## Overlapping resonances

**Student:** A laser lifts a rubidium atom to a Rydberg energy in crossed electric and magnetic fields, and the electron escapes. If the resonances are much wider than their spacing, I expect a smooth ionisation spectrum. What is left to respond when I change a field?

**Lecturer:** Ericson fluctuations are left, because amplitudes add before they are squared. Let a channel $c$ be one final state of ion and electron. With smooth prefactors absorbed, its cross section at energy $E$ is $\sigma_c=|f_c|^2$, and our model is

$$f_c(E)=d_c+g_c(E),\qquad g_c(E)=\sum_n\frac{a\,e^{i\phi_{nc}}}{E-E_n+i\Gamma/2}.$$

The constant $d_c$ describes direct ionisation. The resonances $E_n$ have equal spacing $D$, a common full width $\Gamma\gg D$ and a common real strength $a$. The phases are uniformly distributed and independent for different $n$ and $c$. Brackets denote the average over these phases, and $d_c$, $a$, $D$ and $\Gamma$ are taken as constant across a scan.

Take one channel and drop its index. The phase average gives $\langle g\rangle=0$ and $\langle g(E+\varepsilon)g(E)\rangle=0$. In $K(\varepsilon)=\langle g(E+\varepsilon)g^*(E)\rangle$ it removes the terms that pair different resonances. For $\Gamma\gg D$ the remaining sum becomes an integral, which we close around its pole in the upper half plane:

$$K(\varepsilon)=\frac{a^2}{D}\int_{-\infty}^{\infty}\frac{dx}{(E+\varepsilon-x+i\Gamma/2)(E-x-i\Gamma/2)}=\frac{s}{1-i\varepsilon/\Gamma},\qquad s=\frac{2\pi a^2}{D\Gamma}.$$

Of order $\Gamma/D$ comparable terms contribute at each energy, so the central limit theorem makes $g$ a complex Gaussian variable as $\Gamma/D\to\infty$.

**Student:** My $\Gamma/D$ is finite. And shouldn't adding more terms reduce the scatter?

**Lecturer:** The fourth moment answers both points. For terms of moduli $b_n$, the phase average gives $\langle|g|^4\rangle=2(\sum b_n^2)^2-\sum b_n^4$. The first sum is $s$, and the second, again as an integral, is $4\pi a^4/(D\Gamma^3)$. Hence

$$\langle|g|^4\rangle-s^2=s^2\left(1-\frac{D}{\pi\Gamma}\right).$$

With growing overlap the variance of $|g|^2$ approaches the square of its mean. We use this Gaussian limit from here on.

## Size and energy scale of the fluctuations

**Lecturer:** The deviation of the cross section from its mean $|d|^2+s$ is $\delta\sigma=d^*g+dg^*+|g|^2-s$. Odd moments of $g$ vanish, and the Gaussian pairing rule gives $\langle|g(E+\varepsilon)|^2|g(E)|^2\rangle=s^2+|K|^2$. Therefore

$$\langle\delta\sigma(E+\varepsilon)\,\delta\sigma(E)\rangle=|K|^2+2|d|^2\,\mathrm{Re}\,K=\frac{s^2+2|d|^2s}{1+\varepsilon^2/\Gamma^2}.\tag{1}$$

Define the direct fraction $y=|d|^2/(|d|^2+s)$. Dividing the numerator by the squared mean gives $(1-y)^2+2y(1-y)=1-y^2$. Now let the detector add $N$ independent channels with equal $s$ and equal $|d|$, and write $\sigma$ for their sum. Mean and covariance both grow by a factor $N$, so

$$C(\varepsilon)\equiv\frac{\langle\delta\sigma(E+\varepsilon)\,\delta\sigma(E)\rangle}{\langle\sigma\rangle^2}=\frac{C(0)}{1+\varepsilon^2/\Gamma^2},\qquad C(0)=\frac{1-y^2}{N}.\tag{2}$$

The half-width of $C$ equals the full width of one resonance. Call $\sqrt{C(0)}$ the contrast.

The Gaussian density in the complex plane is $e^{-|g|^2/s}/(\pi s)$. For $N=1$ and $y=0$, the scaled cross section $u=\sigma/\langle\sigma\rangle$ therefore has the exponential density $p(u)=e^{-u}$. Call $u<$ 0.1 a deep minimum; its probability is then 9.52%.

## How the fields enter

**Student:** Equation (2) contains neither field.

**Lecturer:** They enter through $\Gamma$. Assume that the electron's energy is randomised among its degrees of freedom before it escapes, and that it crosses a bottleneck once, without tunnelling. RRKM theory then gives the rate $k=N^\ddagger D/h$, where $N^\ddagger$ counts the open states at the bottleneck. We set $\Gamma=\hbar k=N^\ddagger D/2\pi$.

Model the atom as one spinless electron, of mass $m$ and charge $-e$, bound to a fixed, singly charged core. An electric field of strength $F$ points along $-X$ and a magnetic field $B$ along $Z$. With $\kappa=e^2/4\pi\epsilon_0$, the potential energy $V=-\kappa/r-eFX$ fixes our energy zero. It has a saddle on the $X$ axis at

$$r_s=\sqrt{\kappa/eF},\qquad V_s=-2\sqrt{\kappa eF}.$$

Put $\omega^2=\kappa/mr_s^3$ and $\omega_c=eB/m$. Small displacements $\xi,\eta,\zeta$ from the saddle, along $X,Y,Z$, obey

$$\ddot\xi=2\omega^2\xi-\omega_c\dot\eta,\qquad\ddot\eta=-\omega^2\eta+\omega_c\dot\xi,\qquad\ddot\zeta=-\omega^2\zeta.$$

A solution of the first two equations proportional to $e^{i\Omega t}$ requires

$$(\Omega^2+2\omega^2)(\Omega^2-\omega^2)=\omega_c^2\Omega^2.\tag{3}$$

The negative root for $\Omega^2$ is the escape motion. The positive root is a vibration, with

$$\Omega^2=\tfrac12\left[\omega_c^2-\omega^2+\sqrt{(\omega_c^2-\omega^2)^2+8\omega^4}\right].$$

As further premises, keep this harmonic saddle up to the excess energy $\Delta=E-V_s>0$ and count states classically. The two vibrations $\omega$ and $\Omega$ then hold $\Delta^2/(2\hbar^2\omega\Omega)$ states. Reflection in $Z$ is a symmetry, and we let the laser excite the even class, which takes half of that count. With $D$ the spacing within this class,

$$N^\ddagger=\frac{\Delta^2}{4\hbar^2\omega\Omega},\qquad\Gamma=\frac{D\,\Delta^2}{8\pi\hbar^2\omega\Omega}.\tag{4}$$

**Student:** What do we compare the changes with?

**Lecturer:** Take $F=$ 200 V/cm, $B=$ 2 T and $E=$ −8.5 meV, with one detected channel, no direct ionisation and a monochromatic laser. Assume $D=$ 0.50 μeV, held fixed under every change, so that our numbers are the model's.

Then $V_s=$ −10.7 meV and $\Delta=$ 2.23 meV. The vibrational quanta are $\hbar\omega=$ 0.0754 meV and $\hbar\Omega=$ 0.222 meV. This gives $N^\ddagger=$ 74.5 and $\Gamma=$ 5.93 μeV, which is 11.9 spacings. Equation (2) gives $C(0)=1$, and the correction $D/\pi\Gamma$ that we dropped is 2.7%.

## First change: a stronger electric field

**Student:** Raise $F$ by 10%, to 220 V/cm. More exits open and the overlap increases, so I say the contrast falls.

**Lecturer:** You are treating $N^\ddagger$ as if it were $N$. The exits set the lifetime, while the detector sets the number of intensities that are added. With $N=1$ and $y=0$, the contrast stays at 1, even if the field changes $s$.

The width does respond. Since $|V_s|\propto F^{1/2}$, the saddle sinks and $\Delta$ grows. Against this, $\omega\propto F^{3/4}$ stiffens the bottleneck. Here $\omega_c$ is about three times $\omega$, and $\Omega$ lies close to $\omega_c$, so for an estimate hold $\Omega$ fixed:

$$\frac{d\ln\Gamma}{d\ln F}\approx\frac{|V_s|}{\Delta}-\frac34.$$

This slope is 4.06, so the sinking saddle wins, and I predict a rise of about 41%.

**Student:** That is a linear estimate for a finite step.

**Lecturer:** Then use (4) in full. Now $\Delta=$ 2.76 meV and $N^\ddagger=$ 106, so $\Gamma=$ 8.45 μeV, a rise of 43%. The peaks and valleys become broader and keep their relative depth.

## Second change: a stronger magnetic field

**Student:** Go back to the reference and raise $B$ to 3 T. A magnetic force does no work and $V_s$ stays put, so nothing should happen.

**Lecturer:** The barrier height stays put, but the spacing of the states above it changes. Rewrite (3) as $\omega_c^2=\Omega^2+\omega^2-2\omega^4/\Omega^2$. The right side increases with $\Omega$, so a larger $B$ raises $\Omega$, and fewer states fit below $\Delta$. With $\Omega\approx\omega_c$ we expect $\Gamma\propto1/B$, a factor of about 0.67.

The calculation gives $\hbar\Omega=$ 0.340 meV, $N^\ddagger=$ 48.7 and $\Gamma=$ 3.87 μeV, a factor of 0.653. The spectrum acquires finer structure, and the lifetime $\hbar/\Gamma$ grows from 111 ps to 170 ps.

**Student:** Have you now lost the overlap that you assumed?

**Lecturer:** The width still covers 7.75 spacings, and $D/\pi\Gamma$ is 4.1%. In the Gaussian limit $C(0)$ remains 1.

## Third change: a direct path

**Student:** Return to the reference and add a direct amplitude with $|d|^2=s$, leaving the resonances alone. Then $y=1/2$. A smooth background doubles the mean and adds no noise, so $C(0)$ should drop to $1/4$.

**Lecturer:** That would hold for a background added to the intensity. This one is added to the amplitude, and the interference term $d^*g+dg^*$ fluctuates. By (1) it contributes a variance $2|d|^2s$, twice the original $s^2$. The absolute variance triples while the squared mean quadruples, so $C(0)$ falls to $3/4$. The interference term has the same Lorentzian shape as $|K|^2$, so the half-width is unchanged.

For the full distribution, integrate the density $e^{-|f-d|^2/s}/(\pi s)$ over the phase of $f$:

$$p(u)=\frac{1}{1-y}\exp\left(-\frac{u+y}{1-y}\right)I_0\!\left(\frac{2\sqrt{uy}}{1-y}\right),$$

where $I_0$ is the modified Bessel function of order zero. At $y=1/2$ its variance is 0.750, as predicted, and the contrast is 0.866. The probability of a deep minimum falls from 9.52% to 7.33%. Such minima survive because $g$ can still cancel $d$.

## Fourth change: more detected channels

**Student:** Remove the direct path and let the detector add 4 channels. They all share the same resonances. Shouldn't their peaks coincide and the contrast survive?

**Lecturer:** Shared poles give them the same $\Gamma$. A peak, however, is an energy at which many terms happen to add in phase, and we assumed independent phases in different channels. Averaging four independent intensities should halve the contrast and leave the width alone. Deep minima should be suppressed much more strongly, since all four channels must be weak at once.

Convolving $N$ exponential densities and scaling to unit mean gives

$$p(u)=\frac{N^Nu^{N-1}e^{-Nu}}{(N-1)!}.$$

Its variance is $1/N$, here 0.250, so the contrast is 0.500. The probability of a deep minimum is 0.078%, more than a hundred times smaller than for one channel.

## Fifth change: a broader laser line

**Student:** Go back to one channel, but give the laser a Lorentzian line of full width $w=$ 6.0 μeV. This time I do expect smoothing.

**Lecturer:** Yes. The laser averages intensities at different energies. Since $w$ is about equal to $\Gamma$, it should blend roughly two independent stretches of the spectrum, halving $C(0)$ and doubling the half-width.

To calculate this, convolve $\sigma$ with the normalised line. The mean is unchanged, and $C$ is convolved with the line twice, once for each factor $\delta\sigma$. Convolution adds the half-widths of Lorentzians and preserves the area, so the half-width becomes $\Gamma+w/2+w/2$ and

$$C_w(\varepsilon)=\frac{1-y^2}{N}\,\frac{\Gamma}{\Gamma+w}\,\frac{1}{1+\varepsilon^2/(\Gamma+w)^2}.\tag{5}$$

The half-width is 11.9 μeV and $C_w(0)=$ 0.497.

**Student:** Then a broad laser and a stronger electric field both widen the correlation. How do I tell them apart?

**Lecturer:** By the height. Without a direct path, the field leaves the height unchanged when the laser is monochromatic, whereas a broad laser lowers it and preserves the product of height and half-width. Equation (5) also predicts what happens if you raise $F$ with the broad laser in place. Broader structures survive the averaging better, so the height should rise. With the width from our first change, $C_w(0)$ goes from 0.497 to 0.585, opposite in sign to your first guess.

The fields change only the width of the correlation, the direct path and the added channels change only its height, and the broad laser changes both. The curves follow from (2) and (5), starting from the reference at $F=$ 200 V/cm and $B=$ 2 T, with $E$ and $D$ held fixed. Each of the other five makes one change alone: $F=$ 220 V/cm, $B=$ 3 T, $y=$ 0.5, $N=$ 4 or $w=$ 6.0 μeV.

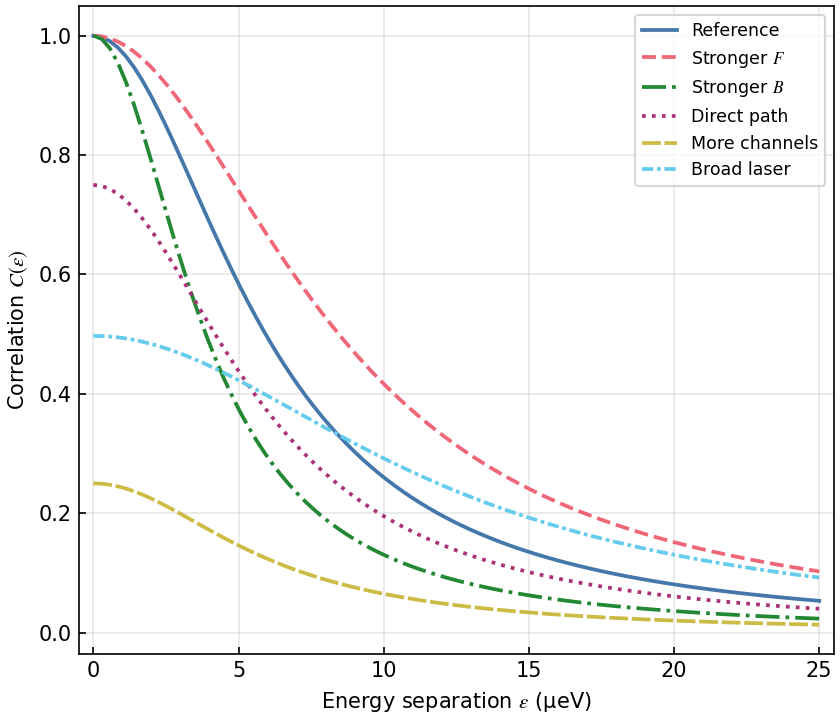

| Change from the reference | Half-width (μeV) | Height of the correlation | Contrast |
|---|---|---|---|
| None | 5.93 | 1 | 1 |
| $F$ raised to 220 V/cm | 8.45 | 1 | 1 |
| $B$ raised to 3 T | 3.87 | 1 | 1 |
| Direct fraction 0.5 | 5.93 | 0.750 | 0.866 |
| 4 detected channels | 5.93 | 0.250 | 0.500 |
| Broad laser | 11.9 | 0.497 | 0.705 |
| Broad laser and raised $F$ | 14.5 | 0.585 | 0.765 |